# How band nonparabolicity shapes the energy tail

**Student:** A field heats the electrons, so I expect an occupation $e^{-\varepsilon/k_BT_e}$ with some electron temperature $T_e$. Why should the band change that form?

**Lecturer:** Because the band fixes how the mean free path depends on energy, and that path sets the local slope of the logarithm of the occupation. Let $\varepsilon$ be the energy above the band edge, $q$ the elementary charge, $E$ the magnitude of the field, and $\mu$ the cosine of the angle between the wave vector $\mathbf k$ and the force on the electron. For the occupation $f(\varepsilon,\mu)$ define

$$f_0=\langle f\rangle,\qquad f_1=3\langle\mu f\rangle,\qquad \beta=-\frac{d\ln f_0}{d\varepsilon},$$

where $\langle\cdots\rangle=\tfrac12\int_{-1}^{1}\cdots\,d\mu$. A prime will mean $d/d\varepsilon$. There are five premises.

1. The electrons occupy one isotropic, three-dimensional band, $\hbar^2k^2/2m=\gamma(\varepsilon)$, with $m$ a constant mass, $\gamma(0)=0$ and $\gamma$ increasing. The slope $\gamma'$ is smooth and changes little over energy intervals small compared with $\varepsilon$.
2. They are nondegenerate and obey the semiclassical Boltzmann equation in a steady, spatially uniform state in a uniform field. No electrons are created or removed.
3. They scatter by emitting or absorbing phonons of one energy $\hbar\omega$, with a matrix element independent of wave vector. The phonons are in equilibrium at temperature $T$, with occupation $N=1/(e^{\hbar\omega/k_BT}-1)$.
4. At the energies of interest we truncate the angular dependence to two terms, $f=f_0+\mu f_1$. We adopt this where the anisotropy $\eta=|f_1/f_0|$ and the ratio $qE\lambda/\varepsilon$ are small, $\lambda$ being the mean free path.
5. At those energies $\hbar\omega/\varepsilon$ and $\delta=(N+\tfrac12)\hbar\omega\beta$ are small, and we keep the leading order in both.

## The mean free path

**Student:** None of those says that the scattering rate follows the density of states.

**Lecturer:** It follows from the third. Differentiating the dispersion gives the speed, and counting states of both spins gives their density per unit volume and energy:

$$v=\frac1\hbar\frac{d\varepsilon}{dk}=\frac{\hbar k}{m\gamma'},\qquad g=\frac{k^2}{\pi^2}\frac{dk}{d\varepsilon}=\frac{mk\gamma'}{\pi^2\hbar^2}.\tag{1}$$

With a constant matrix element, Fermi's golden rule makes each rate proportional to the density of final states. With a coupling constant $K$, and $g=0$ at negative energy, the total rate out of a state is

$$\frac1\tau=K\big[(N+1)\,g(\varepsilon-\hbar\omega)+N\,g(\varepsilon+\hbar\omega)\big].\tag{2}$$

By premises 1 and 5 this becomes $1/\tau=K(2N+1)g(\varepsilon)$. In $\lambda=v\tau$ the factor $k$ then cancels between $v$ and $g$:

$$\lambda=\frac{\lambda_0}{\gamma'^{\,2}},\qquad \lambda_0=\frac{\pi^2\hbar^3}{m^2K(2N+1)}.\tag{3}$$

A parabolic band has $\gamma'=1$ and a constant path $\lambda_0$. When $\gamma'$ grows with energy, the path shortens by one factor of $\gamma'$ from the speed and another from the density of final states.

## The balance of fluxes in energy

**Student:** The collisions are inelastic. I don't accept that one relaxation time describes them.

**Lecturer:** Then keep the full collision term. Take the $z$ axis along the force, so that $\hbar\dot k_z=qE$. Since $\partial\varepsilon/\partial k_z=\hbar v\mu$ and $\partial\mu/\partial k_z=(1-\mu^2)/k$, the Boltzmann equation reads

$$qE\left[v\mu\frac{\partial f}{\partial\varepsilon}+\frac{1-\mu^2}{\hbar k}\frac{\partial f}{\partial\mu}\right]=S-\frac f\tau.\tag{4}$$

The rate of scattering into the state is

$$S=K\big[(N+1)\,g(\varepsilon+\hbar\omega)f_0(\varepsilon+\hbar\omega)+N\,g(\varepsilon-\hbar\omega)f_0(\varepsilon-\hbar\omega)\big].$$

The matrix element does not depend on direction, so $S$ contains the angular average $f_0$ and is itself isotropic. Insert $f=f_0+\mu f_1$, multiply (4) by $3\mu$ and average. The term $S$ drops out, as do both terms in $f_1$ on the left, which are then odd in $\mu$. What remains is $qEvf_0'=-f_1/\tau$, or

$$f_1=-qE\lambda f_0'.\tag{5}$$

So $\tau$ is the relaxation time of the anisotropy, even though the collisions are inelastic.

**Student:** That is one equation for two functions.

**Lecturer:** The second is the plain average of (4), and it needs no truncation. Integration by parts gives $\langle(1-\mu^2)\,\partial f/\partial\mu\rangle=2\langle\mu f\rangle=2f_1/3$, so

$$\frac{qE}{3}\left[vf_1'+\frac{2f_1}{\hbar k}\right]=S-\frac{f_0}{\tau}.$$

By (1), $gv=k^2/\pi^2\hbar$, whose derivative is $(gv)'=2g/\hbar k$. Multiplying by $g$ therefore turns the left side into the derivative of

$$J=\tfrac13\,qE\,gv\,f_1,$$

the upward flux of electrons along the energy axis driven by the field. For the right side, define the net rate of transitions from $u+\hbar\omega$ down to $u$,

$$R(u)=K\,g(u)\,g(u+\hbar\omega)\big[(N+1)f_0(u+\hbar\omega)-Nf_0(u)\big].$$

Collecting the four terms from $S$ and (2) gives $g(S-f_0/\tau)=R(\varepsilon)-R(\varepsilon-\hbar\omega)$. This is the derivative of the integral of $R$ from $\varepsilon-\hbar\omega$ to $\varepsilon$. Hence

$$J(\varepsilon)=\int_{\varepsilon-\hbar\omega}^{\varepsilon}R(u)\,du.\tag{6}$$

**Student:** You dropped a constant of integration. And you can't fix it at the band edge, where premises 4 and 5 don't apply.

**Lecturer:** Equation (6) used neither of them. The constant is the net flux of electrons through an energy surface. A nonzero value would need a source or sink at the band edge, and premise 2 excludes that. So the constant is zero.

Now use premise 5 and expand the integral in $\hbar\omega$ at fixed $N$. The product $g(u)g(u+\hbar\omega)$ averages to $g(\varepsilon)^2$ with no first-order correction. The arguments of $f_0$ in the emission and absorption terms average to $\varepsilon+\hbar\omega/2$ and $\varepsilon-\hbar\omega/2$. Through second order,

$$\int_{\varepsilon-\hbar\omega}^{\varepsilon}R\,du=Kg^2\hbar\omega\big[f_0+(N+\tfrac12)\hbar\omega f_0'\big]=Kg^2\hbar\omega f_0\,(1-\delta).$$

At leading order we drop $\delta$ and use $Kg=1/[(2N+1)\tau]$. The downward flux is then $gf_0\Delta/\tau$, with

$$\Delta=\frac{\hbar\omega}{2N+1}=\hbar\omega\tanh\frac{\hbar\omega}{2k_BT}.\tag{7}$$

This is the mean energy lost per collision, emission less absorption, and it does not depend on the electron's energy.

With (5), the upward flux is $J=-g(qE\lambda)^2f_0'/3\tau$. Equate the two fluxes. The factor $g/\tau$ cancels, and (3) gives

$$\beta(\varepsilon)=\frac{3\Delta}{(qE\lambda)^2}=\frac{3\Delta}{(qE\lambda_0)^2}\,\gamma'(\varepsilon)^4.\tag{8}$$

## Power-law bands

**Student:** So the band enters through the fourth power of $\gamma'$. What shape does that give?

**Lecturer:** Take $k^2\propto\varepsilon^a$, written as $\gamma=\varepsilon_0(\varepsilon/\varepsilon_0)^a$ with a fixed energy $\varepsilon_0$. Then $\gamma'=a(\varepsilon/\varepsilon_0)^{a-1}$, and (1) and (3) give

$$v\propto\varepsilon^{1-a/2},\qquad g\propto\varepsilon^{3a/2-1},\qquad\lambda\propto\varepsilon^{2-2a}.$$

By (8), $\beta\propto\varepsilon^{4a-4}$. For $a>3/4$, integrating $d\ln f_0/d\varepsilon=-\beta$ gives

$$\boxed{\;\ln f_0=\text{const}-\frac{C\,\varepsilon^{4a-3}}{E^2},\qquad C=\frac{3a^4\,\Delta\,\varepsilon_0^{4-4a}}{(4a-3)\,q^2\lambda_0^2}\;}\tag{9}$$

The band sets the power of the energy, while the factor $1/E^2$ is the same for every $a$.

| $a$ | Speed | Scattering rate | Mean free path | Power of energy in $\ln f_0$ |
|---|---|---|---|---|
| $1$ | $\varepsilon^{1/2}$ | $\varepsilon^{1/2}$ | constant | $\varepsilon$ |
| $3/2$ | $\varepsilon^{1/4}$ | $\varepsilon^{5/4}$ | $\varepsilon^{-1}$ | $\varepsilon^3$ |
| $2$ | constant | $\varepsilon^2$ | $\varepsilon^{-2}$ | $\varepsilon^5$ |

Your exponential is the case $a=1$, with $k_BT_e=(qE\lambda_0)^2/3\Delta$. For $a>1$ the slope $\beta$ rises with energy, so $\ln f_0$ is concave and lies below each of its tangents. An electron temperature fitted to the slope at one energy then overestimates the occupation that (9) gives at higher energies.

**Student:** Why stop at $3/4$? I can integrate (8) for smaller $a$ as well.

**Lecturer:** You can, but you get a different kind of function. At $a=3/4$ we have $\beta\propto1/\varepsilon$, so $f_0$ is a power of the energy. For $a<3/4$ the integral of $\beta$ converges at infinity and $f_0$ tends to a positive constant. The density $\int gf_0\,d\varepsilon$ then diverges, so (8) has no normalisable solution on such a band.

## The range of the premises

**Student:** For $a>1$ your slope grows without bound. That must undo your own premises.

**Lecturer:** It limits them to a window. Put (8) into (5) and into the definition of $\delta$:

$$\eta=qE\lambda\beta=\frac{3\Delta}{qE\lambda},\qquad\delta=\frac32\left(\frac{\hbar\omega}{qE\lambda}\right)^2.\tag{10}$$

Since $\Delta\le\hbar\omega$, the smallness conditions of premises 4 and 5 combine into

$$\hbar\omega\ll qE\lambda(\varepsilon)\ll\varepsilon.\tag{11}$$

For $a>1$ the path falls with energy. The right inequality then bounds the energy from below and the left one bounds it from above. Equation (9) gives ratios of occupations within that window.

**Student:** I would still like a measure of what the two truncations cost.

**Lecturer:** Consider a local problem that keeps all angles and the finite phonon energy. Freeze $\lambda$ and $g$ at their values at one energy. Multiply (4) by $\tau$ and drop the term in $\partial f/\partial\mu$, whose coefficient $qE\lambda/\hbar vk$ equals $a\,qE\lambda/2\varepsilon$ on a power-law band. Try $f=h(\mu)e^{-b\varepsilon}$ and write $X=qE\lambda b$. Then

$$(1-X\mu)\,h=M\langle h\rangle,\qquad M=\frac{(N+1)e^{-b\hbar\omega}+Ne^{b\hbar\omega}}{2N+1}.$$

For $0<X<1$, divide by $1-X\mu$ and average over $\mu$:

$$M\,\frac{\operatorname{artanh}X}{X}=1.\tag{12}$$

For $\hbar\omega\ll qE\lambda$ the leading terms are $1-b\Delta+X^2/3=1$, whose nonzero root is $b=\beta$ of (8). At finite $\hbar\omega/qE\lambda$, the difference between $\beta$ and the positive root of (12) measures the cost of both truncations in this local problem.

## The Kane band

**Student:** A Kane band, $\gamma=\varepsilon(1+\alpha\varepsilon)$ with nonparabolicity $\alpha>0$, is not a power law. Do I put a local value of $a$ into $4a-3$?

**Lecturer:** No, go back to (8), which does not assume a power law. With $\gamma'=1+2\alpha\varepsilon$, integration from a reference energy $\varepsilon_1$ gives

$$\ln\frac{f_0(\varepsilon)}{f_0(\varepsilon_1)}=-\frac{3\Delta}{10\,\alpha\,(qE\lambda_0)^2}\Big[(1+2\alpha\varepsilon)^5-(1+2\alpha\varepsilon_1)^5\Big].\tag{13}$$

As $\alpha\to0$ this returns the exponential. For $\alpha\varepsilon\gg1$ its leading term is $-48\Delta\alpha^4\varepsilon^5/[5(qE\lambda_0)^2]$, which is (9) with $a=2$ and $\varepsilon_0=1/\alpha$.

Between these limits, define a local band exponent and a local tail exponent:

$$a_{\rm loc}=\frac{d\ln\gamma}{d\ln\varepsilon}=\frac{1+2\alpha\varepsilon}{1+\alpha\varepsilon},\qquad p=1+\frac{d\ln\beta}{d\ln\varepsilon}=1+\frac{8\alpha\varepsilon}{1+2\alpha\varepsilon}.$$

On a power-law band these definitions give $a$ and $4a-3$. On the Kane band $a_{\rm loc}$ rises from 1 towards 2 and $p$ from 1 towards 5, but

$$p-(4a_{\rm loc}-3)=\frac{4\alpha\varepsilon}{(1+\alpha\varepsilon)(1+2\alpha\varepsilon)}>0.$$

Your substitution would underestimate the tail exponent that (8) gives.

## A model InGaAs channel

**Student:** How much does this matter at energies where the premises can be checked?

**Lecturer:** Represent the electrons of an InGaAs channel by a single Kane valley with assumed parameters: a nonparabolicity of 1 eV$^{-1}$, a phonon energy of 30 meV and a path $\lambda_0$ of 100 nm. The mass and the coupling enter through $\lambda_0$ and need no separate values. The results belong to this model, not to the material.

Take a temperature of 300 K and a field of 0.025 V/nm. Then $N$ is 0.456, the mean loss $\Delta$ is 15.7 meV, and $qE\lambda_0$ is 2.50 eV. Choose 1 eV for $\varepsilon_1$. The table compares (13) with the exponential $e^{-\beta(\varepsilon_1)(\varepsilon-\varepsilon_1)}$ that has the same slope at $\varepsilon_1$.

| $\varepsilon$ (eV) | $a_{\rm loc}$ | $p$ | $\lambda$ (nm) | $\beta$ (eV$^{-1}$) | $f_0(\varepsilon)/f_0(\varepsilon_1)$ | Exponential |
|---|---|---|---|---|---|---|
| 1 | 1.50 | 3.67 | 11.1 | 0.610 | 1 | 1 |
| 1.5 | 1.60 | 4 | 6.25 | 1.93 | 0.555 | 0.737 |
| 2 | 1.67 | 4.20 | 4 | 4.71 | 0.114 | 0.543 |

**Student:** And your small parameters?

**Lecturer:** The ratios $qE\lambda/\varepsilon$ and $\hbar\omega/\varepsilon$ are largest at the bottom of the range, where they are 0.28 and 0.030. The parameters $\eta$ and $\delta$ are largest at the top, where they are 0.47 and 0.135. All four are below one half. At the top, the root of (12) is 3.99 eV$^{-1}$, and the two-term slope exceeds it by 18 percent.

Across the range, $a_{\rm loc}$ moves towards 2 and the two-term slope steepens by a factor of 7.72. An electron temperature fitted at 1 eV therefore overestimates the two-term occupation of this model at 2 eV by a factor of 4.8.

The gap between the Kane occupation (13) and the exponential opens slowly, because they share their value and slope at $\varepsilon_1=1$ eV, and then widens as the mean free path shortens. Both are plotted as $f_0(\varepsilon)/f_0(\varepsilon_1)$ for the model channel at 300 K and 0.025 V/nm. By 2 eV the Kane curve has fallen to 0.11, while the exponential still stands at 0.54.

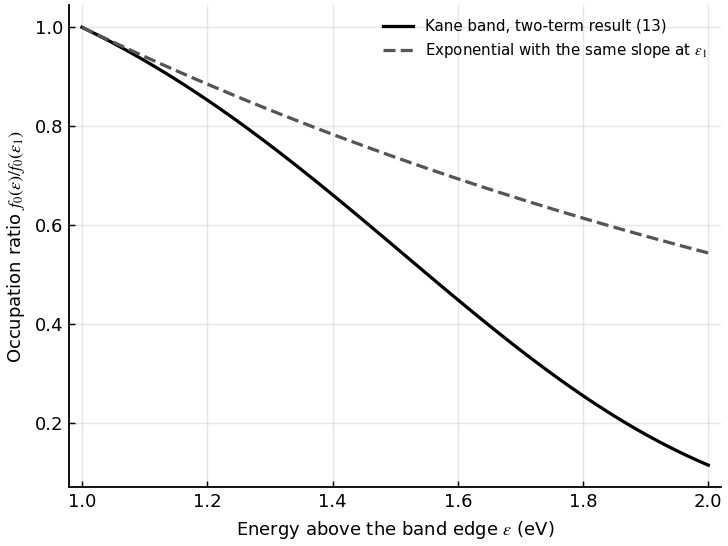

